# Complete solute trapping at a finite interface speed

A crystal growing into a melt at speed $V$ takes up solute at concentration $C_S$ from liquid that holds $C_L$ at the interface. The partition coefficient is $k=C_S/C_L$, its equilibrium value is $k_e$, and complete trapping means $k=1$.

## Premises common to both routes

1. **Geometry.** A planar interface lies at $z=Vt$, with constant $V>0$. The distance ahead of it is $x=z-Vt$. The liquid fills $x>0$, and the solute profile is steady in $x$. Both phases are at rest and have the same atomic density.
2. **Solute.** The solute is dilute, with $0<k_e<1$. It is immobile in the solid and is not stored in the interface. Its concentration $C$ counts atoms per volume, and its flux $J$ is measured in the rest frame of the material, positive toward $+z$. Far ahead, $C=C_0$ and $J=0$.
3. **Liquid.** The diffusivity $D$ and the flux relaxation time $t_r$ are constants. In a uniform liquid a flux dies away as $e^{-t/t_r}$. We call $j=-D\,\partial C/\partial z$ the driving flux; it is the value that Fick's law would give to $J$.
4. **Exchange.** The exchange law of continuous growth is linear in $C_S$ and $C_L$ and vanishes at equilibrium. We take it to set the driving flux on the liquid side of the interface:

$$j(0)=V_D\,(C_S-k_eC_L). \tag{1}$$

The constant $V_D$ is the diffusive speed of the interface. Equation (1) is imposed as long as the interface can send solute into the liquid, and each route determines the speeds at which it can.

Two abbreviations are used throughout:

$$V_b=\sqrt{D/t_r},\qquad \psi=1-\frac{V^2}{V_b^2}.$$

Per unit area and time, the interface sweeps up $VC_L$ atoms and leaves $VC_S$ in the solid. The flux carries away the difference:

$$J(0)=V\,(C_L-C_S). \tag{2}$$

> **Predict.** Let the flux respond at once, so that $J=j$. Can $k$ reach 1 at a finite speed?

Equating (1) and (2) and dividing by $C_L$ gives $V(1-k)=V_D(k-k_e)$. Its solution is the continuous-growth coefficient

$$k_0=\frac{k_e+V/V_D}{1+V/V_D}. \tag{3}$$

Since $1-k_0=(1-k_e)/(1+V/V_D)$ is positive, trapping with an instantaneous flux is incomplete at every finite speed.

## Route A: solving the transport equations

### A1. The signal speed

Let solute be conserved, and let the flux at each fixed point relax toward the driving flux:

$$\frac{\partial C}{\partial t}+\frac{\partial J}{\partial z}=0,\qquad t_r\frac{\partial J}{\partial t}+J=-D\frac{\partial C}{\partial z}. \tag{4}$$

> **Predict.** At what speed does a disturbance travel, and when can one leave the interface?

Divide the second equation by $t_r$, use $D/t_r=V_b^2$, and add $\pm V_b$ times the first:

$$\left(\frac{\partial}{\partial t}\pm V_b\frac{\partial}{\partial z}\right)(J\pm V_bC)=-\frac{J}{t_r}. \tag{5}$$

The combinations $J\pm V_bC$ are carried at velocities $\pm V_b$, so $V_b$ is the speed of solute signals in the bulk. Relative to the interface their velocities are $V_b-V$ and $-V_b-V$.

For $V<V_b$ the first signal leaves the interface. Its starting value needs one boundary condition, which (1) supplies. For $V\ge V_b$ neither signal moves from the interface into the liquid, so (1) is not imposed. The balance (2) holds in both cases.

### A2. The steady profile

In a steady state $\partial/\partial t=-V\,d/dx$ and $\partial/\partial z=d/dx$. With a prime for $d/dx$, conservation reads $J'=VC'$. Integrating inward from the distant liquid gives

$$J=V\,(C-C_0). \tag{6}$$

Comparing (6) at $x=0$ with (2) shows that $C_S=C_0$: the solid has the composition of the distant liquid.

> **Predict.** The relaxation law becomes $J-Vt_rJ'=-DC'$. When (6) is inserted, does the new term widen or narrow the layer of rejected solute?

The insertion gives $V(C-C_0)-V^2t_rC'=-DC'$. Because $V^2t_r=DV^2/V_b^2$, this is

$$D\psi\,C'=-V\,(C-C_0). \tag{7}$$

For $V<V_b$ we have $\psi>0$, and the solution is

$$C=C_0+(C_L-C_0)\,e^{-x/\ell},\qquad \ell=\frac{D\psi}{V}. \tag{8}$$

Relaxation narrows the layer by the factor $\psi$, and its width goes to zero as $V$ approaches $V_b$.

### A3. The interface below the signal speed

> **Predict.** Is the actual flux at the interface larger or smaller than the driving flux?

Equations (6) and (7) give $J=-D\psi C'=\psi j$, so the actual flux is smaller. At a fixed point in the liquid the driving flux rises as the interface approaches, and the actual flux lags behind it.

Putting (1) and (2) into $J(0)=\psi j(0)$ gives

$$V\,(C_L-C_S)=\psi V_D\,(C_S-k_eC_L).$$

Divide by $V_DC_L$ and collect the terms in $k$:

$$k\left(\psi+\frac{V}{V_D}\right)=k_e\psi+\frac{V}{V_D}. \tag{9}$$

### A4. At and above the signal speed

> **Predict.** What does (7) allow when $\psi$ is zero or negative?

At $\psi=0$ it states directly that $C=C_0$. For $\psi<0$ its solutions are $C-C_0=A\exp[Vx/(D|\psi|)]$, and the condition far ahead forces $A=0$. In both cases $C_L=C_0=C_S$, so $k=1$. Together with (9), the result is

$$k=\begin{cases}\dfrac{k_e\,(1-V^2/V_b^2)+V/V_D}{1-V^2/V_b^2+V/V_D}, & V<V_b,\\[2ex] 1, & V\ge V_b.\end{cases} \tag{10}$$

## Route B: counting the excursions of single atoms

### B1. A walk with persistence

This route starts from moving atoms and does not use (4). Each solute atom moves independently along $z$ with velocity $+w$ or $-w$ and reverses at random with a constant rate $\gamma$. Far ahead of the interface the two directions are equally populated.

> **Predict.** Which $w$ and $\gamma$ reproduce the $D$ and $t_r$ of premise 3?

Each reversal lowers one population by one atom and raises the other by one. Their difference, and with it the flux in a uniform liquid, therefore decays as $e^{-2\gamma t}$, which fixes $\gamma=1/(2t_r)$.

The velocity correlation of one atom is likewise $w^2e^{-2\gamma t}$. For a stationary velocity process with an integrable correlation, the Green–Kubo formula gives

$$D=\int_0^\infty w^2e^{-2\gamma t}\,dt=w^2t_r.$$

Hence $w=V_b$.

### B2. An interface that no atom outruns

> **Predict.** For $V\ge V_b$, can an atom that has met the interface get ahead of it again?

It cannot, because neither direction of motion gains on the interface. The liquid then consists of atoms that have not yet met the interface, so it is undisturbed and $C_L=C_0$.

The two populations arrive at a combined rate per unit area of

$$\tfrac12(V-V_b)C_0+\tfrac12(V+V_b)C_0=VC_0.$$

All these atoms stay in the solid, so $C_S=C_0$ and $k=1$.

### B3. How far ahead an atom gets

Now take $V<V_b$. A run between two reversals lasts an exponentially distributed time with mean $1/\gamma$. Measured in $x$, forward runs gain and backward runs lose exponentially distributed distances with means

$$a=\frac{V_b-V}{\gamma},\qquad b=\frac{V_b+V}{\gamma}.$$

First consider a free walk, for which the moving plane $x=0$ is a marker that does not act on the atom. Since $b>a$, the law of large numbers makes this walk drift toward $x=-\infty$. Let $P(x)$ be the probability that an atom starting forward from $x=0$ ever reaches the level $x>0$.

> **Predict.** How is $P(x+y)$ related to $P(x)$ and $P(y)$?

An atom that first reaches $x$ is moving forward. Reversals have no memory, so it starts afresh from there, and $P(x+y)=P(x)P(y)$. Thus $P(x)=e^{-x/\ell}$ for some length $\ell$, which is finite because the walk drifts backward.

Let $r$ be the probability that an atom moving backward through a level ever returns to it. The atom falls back a distance $s$, turns, and must then regain $s$:

$$r=\int_0^\infty \frac{e^{-s/b}}{b}\,P(s)\,ds=\frac{\ell}{\ell+b}. \tag{11}$$

To first order in a short distance $dx$, a forward atom fails to cover it if it reverses on the way, with probability $dx/a$, and then does not return, with probability $1-r$. This probability of failure also equals $1-P(dx)=dx/\ell$, so

$$\frac1\ell=\frac{1-r}{a}=\frac{b}{a(\ell+b)}.$$

Solving for $\ell$ and inserting $a$, $b$ and $\gamma$ gives

$$\ell=\frac{ab}{b-a}=\frac{V_b^2-V^2}{2\gamma V}=\frac{D\psi}{V},\qquad r=\frac ab=\frac{V_b-V}{V_b+V}. \tag{12}$$

### B4. Crossings in one excursion

An excursion begins when the atom leaves $x=0$ moving forward and ends when it next reaches $x=0$. The backward drift ensures that it ends with probability 1.

> **Predict.** On average, how many times does one excursion cross a level $x$ in the forward direction?

The whole free walk makes a first forward crossing with probability $P(x)$. Each forward crossing is followed by a backward one, and then by another forward one with probability $r$. The mean total is therefore

$$T(x)=P(x)\,(1+r+r^2+\dots)=\frac{P(x)}{1-r}.$$

Let $N(x)$ be the mean number in the first excursion. After that excursion the whole process restarts with probability $r$, so $T=N+rT$. It follows that $N(x)=P(x)$. An excursion ends where it began, so it makes the same number of backward crossings.

### B5. From crossings to concentrations

Per unit area and time, a uniform liquid sends $\tfrac12(V_b+V)C_0$ atoms backward through the moving plane and $\tfrac12(V_b-V)C_0$ forward. An interface that absorbs each arriving atom and launches atoms forward at the second of these rates leaves the liquid uniform. Write the actual launch rate as that rate plus $Q$.

The atoms are independent, so the extra excursions add to the uniform background. They cross the level $x$ at the rate $QP(x)$ in each direction. A crossing rate is a concentration times a relative speed, and therefore

$$C-C_0=Q\left(\frac1{V_b-V}+\frac1{V_b+V}\right)e^{-x/\ell}. \tag{13}$$

> **Predict.** Does $Q$ change the composition of the solid?

It does not, because each extra atom that is launched comes back. The net rate of arrival is the background difference $VC_0$, so $C_S=C_0$.

The exchange law now fixes the amplitude of (13). That profile has $j(0)=D(C_L-C_0)/\ell$, and (1) becomes

$$\frac D\ell\,(C_L-C_S)=V_D\,(C_S-k_eC_L).$$

Divide by $C_L$, solve for $k$, and use $D/\ell=V/\psi$ from (12):

$$k=\frac{k_eV_D+D/\ell}{V_D+D/\ell}=\frac{k_e\psi+V/V_D}{\psi+V/V_D}.$$

This is the first line of (10), and step B2 gave the second.

## What each route assumes

**Both routes** use premises 1 to 4: a steady planar front, a dilute solute that is immobile in the solid, constant coefficients, and the exchange law (1). Equation (10) holds under these premises together with either of the following sets.

**Route A** assumes that the flux obeys a local, linear relaxation law with a single time, everywhere in the liquid up to the interface. It takes the profile to be differentiable for $x>0$. It needs no description of atomic motion, and it obtains complete trapping from the absence of a decaying solution of (7).

**Route B** assumes independent atoms with a single speed and reversals without memory. It needs no differential equation for the concentration or the flux. It obtains complete trapping from the fact that no atom moves faster than $V_b$.

> **Predict.** Why do these two sets of assumptions give the same profile?

The forward and backward populations are $n_\pm=\tfrac12(C\pm J/V_b)$. Transport and reversal change them according to

$$\frac{\partial n_\pm}{\partial t}\pm V_b\frac{\partial n_\pm}{\partial z}=\mp\gamma\,(n_+-n_-).$$

With $\gamma=1/(2t_r)$ this is (5). The walk is thus one microscopic realisation of the relaxation law.

> **Predict.** Which line of (10) would change if the exchange law set the actual flux $J(0)$ instead of $j(0)$?

The first line would change. Equation (2) would then give $k=k_0$ for $V<V_b$, followed by a jump to 1 at $V_b$. The second line would stand, since neither route used (1) to obtain it. The threshold comes from transport in the bulk, while the continuous approach to it depends on premise 4.

## Consequences and a model calculation

For $V<V_b$, equation (10) can be rearranged in two ways:

$$1-k=\frac{1-k_e}{1+V/(\psi V_D)},\qquad V\,\frac{1-k}{k-k_e}=V_D\left(1-\frac{V^2}{V_b^2}\right). \tag{14}$$

The first form shows that $k>k_0$ when $t_r>0$, and that $k\to k_0$ as $t_r\to0$. As $V$ rises to $V_b$, $k$ reaches 1 with slope $2(1-k_e)V_D/V_b^2$. The slope is zero beyond $V_b$, so the curve is continuous and has a kink there.

The second form is a straight line in $V^2$. With $k_e$ known, a value of $k$ at one speed fixes the product $\psi V_D$, and values at two speeds below $V_b$ fix $V_D$ and $V_b$ separately.

Let a layer melted by a picosecond laser pulse refreeze steadily at $V$ = 14 m/s. To stand in for bismuth in silicon, take a model dopant in a model semiconductor melt, with the assumed values $k_e$ = 0.001, $V_D$ = 30 m/s, $D$ = 2 × 10⁻⁴ cm²/s and $t_r$ = 50 ps. The results below are the model's, not the material's.

> **Predict.** These values give $V_b$ = 20 m/s. Is trapping complete?

It is not, because $V<V_b$. Here $\psi$ = 0.510, and (10) gives $k$ = 0.478, compared with $k_0$ = 0.319 for an instantaneous flux.

In the terms of Route B, a forward run gains on average $a$ = 0.600 nm on the interface, and a backward run loses $b$ = 3.40 nm. The return probability is $r$ = 0.176, and the layer of rejected solute has the width $\ell$ = 0.729 nm.

> **Predict.** With $V$ and $D$ fixed, how long must $t_r$ be for complete trapping?

The condition $V\ge V_b$ is equivalent to $t_r\ge D/V^2$, and this threshold is 102 ps. The table gives the model's results for assumed relaxation times on both sides of it.

| $t_r$ (ps) | $V_b$ (m/s) | $\ell$ (nm) | $k$ | $C_L/C_0$ |
|---|---|---|---|---|
| 0 | $\infty$ | 1.43 | 0.319 | 3.14 |
| 20 | 31.6 | 1.15 | 0.368 | 2.72 |
| 50 | 20 | 0.729 | 0.478 | 2.09 |
| 80 | 15.8 | 0.309 | 0.684 | 1.46 |
| 200 | 10 | no layer | 1 | 1 |

In each row the steady solid has $C_S=C_0$. A longer relaxation time raises $k$ by lowering the pile-up $C_L/C_0=1/k$, and the pile-up vanishes once the interface is at least as fast as the solute signal.

Compared with $k_0$ for an instantaneous flux, which stays below 1 at every finite speed, the coefficient (10) is larger and reaches 1 with a kink at $V=V_b$. The figure shows both against $V$ for the relaxation times of the table, with $k_e$ = 0.001, $V_D$ = 30 m/s and $D$ = 2 × 10⁻⁴ cm²/s held fixed. A longer $t_r$ moves the kink to a lower speed, and at the marked $V$ = 14 m/s only the curve for $t_r$ = 200 ps has reached complete trapping.

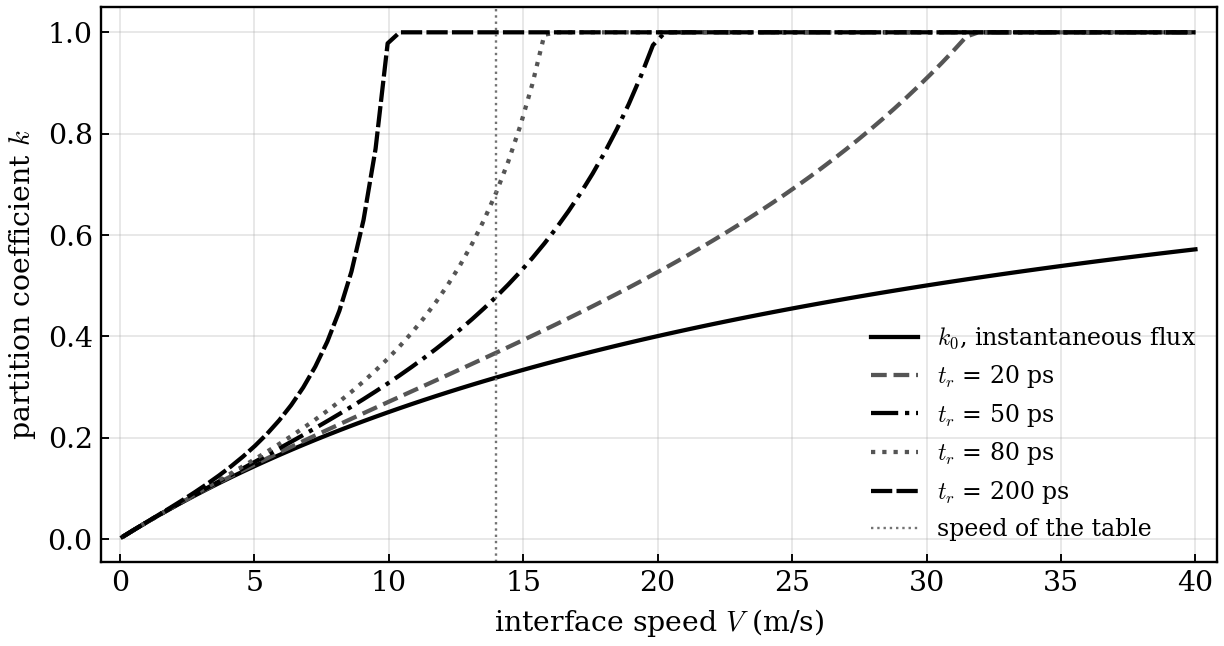

